Coupled-cluster Green's function and its EOM poles

Conventions

We use Hartree atomic units and fixed nuclei. H is the electronic Hamiltonian in a basis of M real orthonormal spin orbitals, and h is its one-electron part. The nuclear repulsion is left out because it cancels in ionisation energies. The operators c†_p and c_p create and remove an electron. The reference determinant Φ has N electrons. Indices i, j label its occupied spin orbitals, a, b its empty ones, and p, q either kind. An i that is not an index is the imaginary unit. Determinants are classed by their holes and particles relative to Φ: c_i Φ is 1h, and c†_b c_j c_i Φ is 2h1p.

The normalised ground state Ψ of H in this basis, the full configuration interaction (full CI) state, has energy E₀. We take it to be real, nondegenerate and not orthogonal to Φ. The removal part of the Green's function is

  G_pq(ω) = ⟨Ψ| c†_q (ω + H − E₀ − iη)⁻¹ c_p |Ψ⟩,   (1)

with η > 0. Pole positions are quoted for η → 0⁺. The frequency integral of a removal function is defined along the real axis as

  n_pq = lim(δ→0⁺) (1/2πi) ∫ dω exp(iωδ) G_pq(ω).   (2)

Problem 1. Poles and integral of the removal function

Find the poles and residues of (1), and evaluate (2).

Solution. Insert the eigenstates |k⟩ of H with N − 1 electrons and energies E_k. With the ionisation energies I_k = E_k − E₀,

  G_pq(ω) = Σ_k ⟨Ψ|c†_q|k⟩⟨k|c_p|Ψ⟩ / (ω + I_k − iη).   (3)

The poles lie at ω = −I_k, displaced by η into the upper half plane. For δ > 0, Jordan's lemma lets us close the contour in that half plane. Each pole contributes its residue times exp(−iI_kδ − ηδ), a factor that tends to 1. Completeness of the states |k⟩ then gives n_pq = ⟨Ψ|c†_q c_p|Ψ⟩, the one-particle density matrix.

Problem 2. The transformed operators terminate

Let T = Σ_μ t_μ τ_μ. Each τ_μ is a product of m operators c†_a and m operators c_i, with m ≥ 1, and turns Φ into an excited determinant Φ_μ. A bar denotes the transformation Ō = exp(−T) O exp(T). Show that

  c̄_p = c_p + [c_p, T],   c̄†_q = c†_q + [c†_q, T],   (4)

where c̄†_q means the transform of c†_q. Write these out for singles and doubles,

  T = Σ t_i^a c†_a c_i + ¼ Σ t_ij^ab c†_a c†_b c_j c_i,

with t_ij^ab antisymmetric in each index pair.

Solution. The Baker–Campbell–Hausdorff expansion reads Ō = O + [O, T] + ½[[O, T], T] + … . The operators c†_a and c_i all anticommute with one another. Every τ_μ contains an even number of them, so T commutes with each of them.

The commutator of c_p or c†_q with τ_μ either vanishes or removes one factor from τ_μ. What remains is again a product of operators c†_a and c_i, and it commutes with T. The double commutator therefore vanishes, which proves (4). For singles and doubles the anticommutation rules give

  c̄_i = c_i,
  c̄_a = c_a + Σ_i t_i^a c_i + ½ Σ_ijb t_ij^ab c†_b c_j c_i,
  c̄†_a = c†_a,
  c̄†_i = c†_i − Σ_a t_i^a c†_a − ½ Σ_jab t_ij^ab c†_a c†_b c_j.   (5)

The first and last lines show that c̄†_i is not the adjoint of c̄_i when these amplitudes are nonzero.

Problem 3. The coupled-cluster form of G

Allow all excitation ranks in T. Rewrite (1) as a matrix element built on Φ, and find the equations that the amplitudes obey.

Solution. Write Ψ/⟨Φ|Ψ⟩ = (1 + C)Φ, with C a sum of excitations. Powers of C beyond the Nth vanish, so T = ln(1 + C) is a finite sum of excitations, and

  |Ψ⟩ = ⟨Φ|Ψ⟩ exp(T)|Φ⟩.

The bra ⟨Φ|Ψ⟩⟨Ψ|exp(T) has overlap 1 with Φ. It can therefore be written as ⟨Φ|(1 + Λ), with Λ = Σ_μ λ_μ τ†_μ. Hence

  ⟨Ψ| = ⟨Φ|(1 + Λ) exp(−T) / ⟨Φ|Ψ⟩.

Put both expressions into (1), where the overlaps cancel, and insert exp(T)exp(−T) on each side of the resolvent:

  G_pq(ω) = ⟨Φ|(1 + Λ) c̄†_q (ω + H̄ − E₀ − iη)⁻¹ c̄_p |Φ⟩.   (6)

By construction |Φ⟩ and ⟨Φ|(1 + Λ) are right and left eigenvectors of H̄ with eigenvalue E₀. Projection on the determinants gives

  E₀ = ⟨Φ|H̄|Φ⟩,
  ⟨Φ_μ|H̄|Φ⟩ = 0,
  ⟨Φ|(1 + Λ)(H̄ − E₀)|Φ_μ⟩ = 0.   (7)

Problem 4. Poles and residues in the 1h plus 2h1p space

Coupled cluster with singles and doubles (CCSD) restricts T, Λ and the index μ in (7) to m = 1 and 2. From here on T, Λ and E₀ denote a real solution of these restricted equations. Let P project on the 1h and 2h1p determinants, and let

  W = P(H̄ − E₀)P

act in that space. Its eigenvalues are, by definition, the ionisation energies of equation-of-motion CCSD (IP-EOM-CCSD). Define the CCSD removal function by taking the resolvent of (6) in the same space:

  Gᶜᶜ_pq(ω) = ⟨Φ|(1 + Λ) c̄†_q P (ω + W − iη)⁻¹ P c̄_p |Φ⟩.   (8)

Assume that W is diagonalisable with real eigenvalues. Find the poles and residues of (8).

Solution. The transformation by exp(T) need not be unitary, so W need not be symmetric, and we use both its right and its left eigenvectors:

  W|R_k⟩ = I_k|R_k⟩,   ⟨L_k|W = I_k⟨L_k|.

The symbol I_k now stands for an eigenvalue of W. Take the ⟨L_k| as the rows of the inverse of the matrix whose columns are the |R_k⟩. Then ⟨L_k|R_l⟩ = δ_kl and P = Σ_k |R_k⟩⟨L_k|. Inserting this sum in (8) gives

  Gᶜᶜ_pq(ω) = Σ_k y_q(k) x_p(k) / (ω + I_k − iη),   (9)

  x_p(k) = ⟨L_k|c̄_p|Φ⟩,   y_q(k) = ⟨Φ|(1 + Λ) c̄†_q|R_k⟩.   (10)

Every pole thus lies at minus an IP-EOM-CCSD eigenvalue. Its residue is the product of an amplitude from the left eigenvector and an amplitude from the right eigenvector, summed over the states if the eigenvalue is degenerate. Rescaling R_k by a factor rescales L_k by its inverse, so the product is unchanged.

Problem 5. The integral is the response density

Add s c†_q c_p to H while holding the orbitals and Φ fixed. Assume that the amplitudes are differentiable in s. The CCSD response density is defined as γ_qp = dE₀/ds at s = 0. Show that the integral (2) of Gᶜᶜ_pq equals γ_qp.

Solution. First find γ_qp. Consider

  F = ⟨Φ|(1 + Λ) H̄|Φ⟩,

which equals E₀ when (7) holds. Its derivative with respect to λ_μ is ⟨Φ_μ|H̄|Φ⟩, which vanishes by (7). Since τ_μ commutes with T,

  ∂F/∂t_μ = ⟨Φ|(1 + Λ)(H̄τ_μ − τ_μH̄)|Φ⟩.

The bra ⟨Φ|(1 + Λ)τ_μ consists of λ_μ⟨Φ| and singly excited bras. The latter give zero on H̄|Φ⟩, so the term with τ_μH̄ equals λ_μE₀. Therefore

  ∂F/∂t_μ = ⟨Φ|(1 + Λ)(H̄ − E₀)|Φ_μ⟩ = 0.

F is stationary in all amplitudes, and dE₀/ds comes from the explicit dependence of H on s:

  γ_qp = ⟨Φ|(1 + Λ) c̄†_q c̄_p|Φ⟩.   (11)

Next integrate (9). The I_k are real, so all poles lie above the real axis, and the contour of Problem 1 gives

  n_pq = Σ_k y_q(k) x_p(k) = ⟨Φ|(1 + Λ) c̄†_q P c̄_p|Φ⟩.

By (5) and c_aΦ = 0, the ket c̄_pΦ consists of 1h and 2h1p determinants. P leaves it unchanged, and so

  n_pq = γ_qp.   (12)

The bra ⟨Φ|(1 + Λ)c̄†_q can have 3h2p components, because c†_i turns a 3h2p determinant into a double excitation. P removes them, but the ket has no such components, so (12) is unaffected. Finally, T commutes with the electron number operator, and (11) gives Σ_p n_pp = N.

Problem 6. Two electrons

Let N = 2. Show that Gᶜᶜ equals the full CI function (1) for any basis size M.

Solution. Two electrons admit no excitation beyond doubles. The T and Λ of Problem 3 therefore have CCSD form and solve the CCSD equations. We choose this solution, for which E₀ is the full CI energy.

The two 1h determinants each hold one electron in an occupied spin orbital. In a 2h1p determinant both electrons of Φ have been removed and one is placed in any of the M − 2 empty spin orbitals. Together these M determinants span the whole one-electron space. P is the identity there, so (8) coincides with (6), and hence with (1).

On one-electron states H acts as h. Thus W = exp(−T)(h − E₀)exp(T) is similar to h − E₀, and

  I_k = ε_k − E₀,   (13)

where the ε_k are the eigenvalues of h. W is diagonalisable with real eigenvalues, as Problem 4 required. For H₂, the IP-EOM-CCSD ionisation energies and their residues are therefore exact in the basis.

Problem 7. H₂ with two spatial orbitals

Take one orbital g that is even under inversion and one orbital u that is odd, with one-electron energies h_g and h_u. Write (pq|rs) for the Coulomb integral between the orbital products pq and rs, and set J_g = (gg|gg), J_u = (uu|uu) and K = (gu|gu) > 0. Take the ground state to be the even singlet spanned by

  Φ = c†_g↑ c†_g↓|vac⟩ and D = τΦ, with τ = c†_u↑ c†_u↓ c_g↓ c_g↑.

The matrix elements of H are

  ⟨Φ|H|Φ⟩ = E_Φ = 2h_g + J_g,
  ⟨D|H|D⟩ = 2h_u + J_u = E_Φ + 2Δ,
  ⟨Φ|H|D⟩ = K,

where the second line defines Δ, taken positive. Find Gᶜᶜ for removal of a spin-up electron, and check (12).

Solution. Single excitations are odd under inversion and drop out, so T = tτ and Λ = λτ†. Since τ² = 0, we have H̄ = (1 − T)H(1 + T), and (7) becomes

  E₀ = E_Φ + Kt,
  K + 2Δt − Kt² = 0,
  K + λ(2Δ − 2Kt) = 0.

We take the root of lower energy. Substituting 2Δ = K(t² − 1)/t in the last equation gives λ:

  t = [Δ − √(Δ² + K²)]/K,   λ = t/(1 + t²).   (14)

The final states are the 1h determinant |g↓⟩ = c_g↑Φ and the 2h1p determinant |u↓⟩ = c†_u↓ c_g↓ c_g↑Φ. T annihilates one-electron states, and h is diagonal by parity. These two determinants are therefore both right and left eigenvectors of W, with

  I_g = h_g − E₀,   I_u = h_u − E₀.   (15)

Equation (5) gives

  c̄_g↑Φ = |g↓⟩,   c̄†_g↑|g↓⟩ = Φ − tD,
  c̄_u↑Φ = t|u↓⟩,   c̄†_u↑|u↓⟩ = D.

The amplitudes (10) are x = 1, y = 1 − λt for the g state, and x = t, y = λ for the u state. The off-diagonal elements of Gᶜᶜ vanish by parity, and

  Gᶜᶜ_gg = Z_g/(ω + I_g − iη),   Z_g = 1 − λt = 1/(1 + t²),
  Gᶜᶜ_uu = Z_u/(ω + I_u − iη),   Z_u = λt = t²/(1 + t²).   (16)

These weights are the squared coefficients of Ψ = (Φ + tD)/√(1 + t²), as (3) requires. They add up to 1 for each spin.

To check (12), shift h_u by s for both spins. This leaves E_Φ fixed and shifts Δ by s. From E₀ = E_Φ + Δ − √(Δ² + K²),

  dE₀/ds = 1 − Δ/√(Δ² + K²) = 2t²/(1 + t²) = 2Z_u.

This is the frequency integral of Gᶜᶜ_uu, summed over the two spins.

Problem 8. The removal spectrum of H₂ in a Gaussian basis

Place protons A and B a distance d apart. On each put one normalised Gaussian proportional to exp(−ζr²), with the assumed exponent ζ = 0.4 bohr⁻². Evaluate the poles and weights of this model at d = 1.4 bohr and d = 4.0 bohr.

Solution. Call the two functions χ_A and χ_B. Their overlap is S = exp(−ζd²/2), and the orbitals are (χ_A ± χ_B)/√(2 ± 2S), with the upper sign for g.

By the Gaussian product theorem, χ_A² is a unit Gaussian charge of exponent 2ζ on A, and χ_Aχ_B is S times such a charge at the bond midpoint. A unit Gaussian charge of exponent β has the potential

  v(β, r) = erf(√β r)/r,   v(β, 0) = 2√(β/π).

Two charges of exponent 2ζ a distance r apart interact with energy v(ζ, r). Adding the kinetic integrals to the nuclear attraction gives

  h_AA = 3ζ/2 − v(2ζ, 0) − v(2ζ, d),
  h_AB = S[ζ(3 − ζd²)/2 − 2v(2ζ, d/2)].

With v₀ = v(ζ, 0), v₁ = v(ζ, d/2) and v₂ = v(ζ, d), expansion of the orbitals yields

  h_g, h_u = (h_AA ± h_AB)/(1 ± S),
  J_g, J_u = (v₀ + v₂ ± 4Sv₁ + 2S²v₀)/[2(1 ± S)²],
  K = (v₀ − v₂)/[2(1 − S²)].

Equations (14) to (16) then give the following values for the model, listed for d = 1.4 bohr and then for d = 4.0 bohr.

  h_g (hartree):   -1.1781;   -0.6988
  h_u (hartree):   -0.5041;   -0.6164
  K (hartree):   0.1378;   0.2323
  Δ (hartree):   0.6248;   0.0840
  E₀ (hartree):   -1.7055;   -1.0798
  t:   -0.1089;   -0.7018
  λ:   -0.1077;   -0.4702
  I_g (eV):   14.35;   10.37
  I_u (eV):   32.69;   12.61
  Z_g:   0.9883;   0.6700
  Z_u:   0.0117;   0.3300

At both distances, diagonalising H over all two-electron states gives the same lowest energy E₀. Subtracting it from the eigenvalues of h reproduces I_g and I_u. A central difference of the CI energy with respect to h_u gives 0.0235 and 0.6600, equal to the integrated weights 2Z_u.

At d = 1.4 bohr the main pole lies at ω = −14.35 eV. The 2h1p satellite lies at ω = −32.69 eV and carries 1.17% of the removal weight. Stretching the bond to 4.0 bohr lowers Δ/K from 4.54 to 0.362. The separation of the poles, h_u − h_g, falls from 18.3 eV to 2.24 eV, and the satellite's share rises to 33.0%. In the limit Δ/K → 0, equation (14) gives t → −1, and each of the two poles carries half the weight.

The pole weights Z_g and Z_u of (16) are plotted against d at fixed ζ = 0.4 bohr⁻², with the two distances of the table marked. At short distances the main pole carries almost all the removal weight. As the bond stretches, weight passes to the satellite while Z_g + Z_u stays equal to 1, and both curves approach ½.

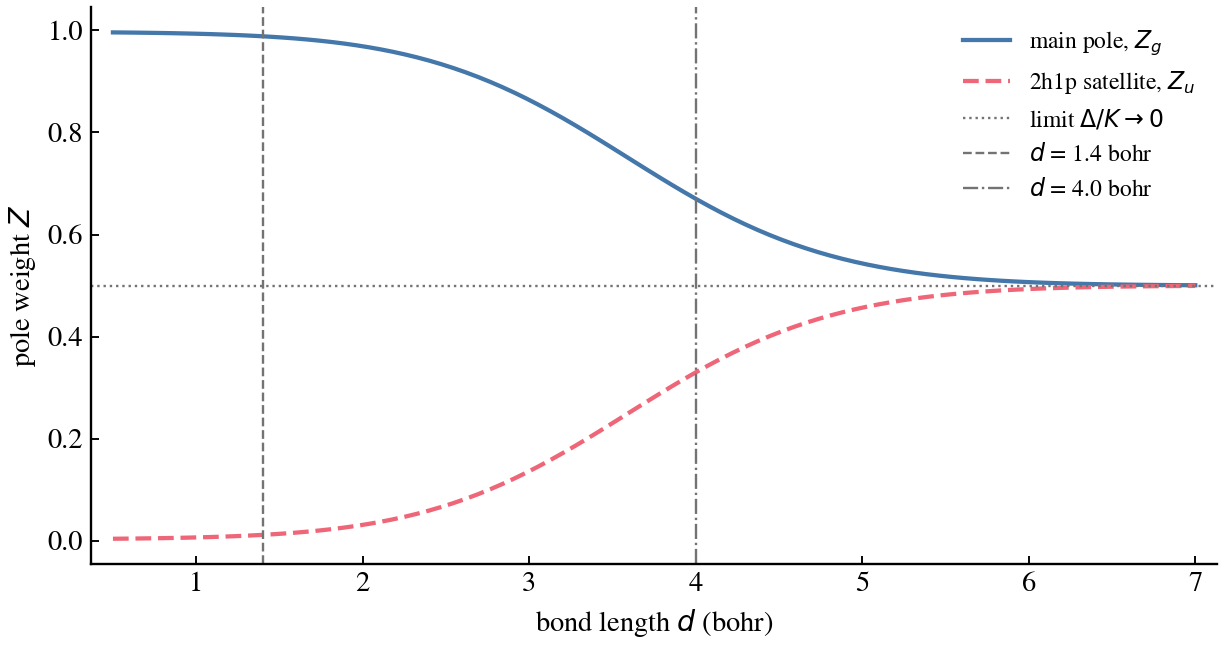

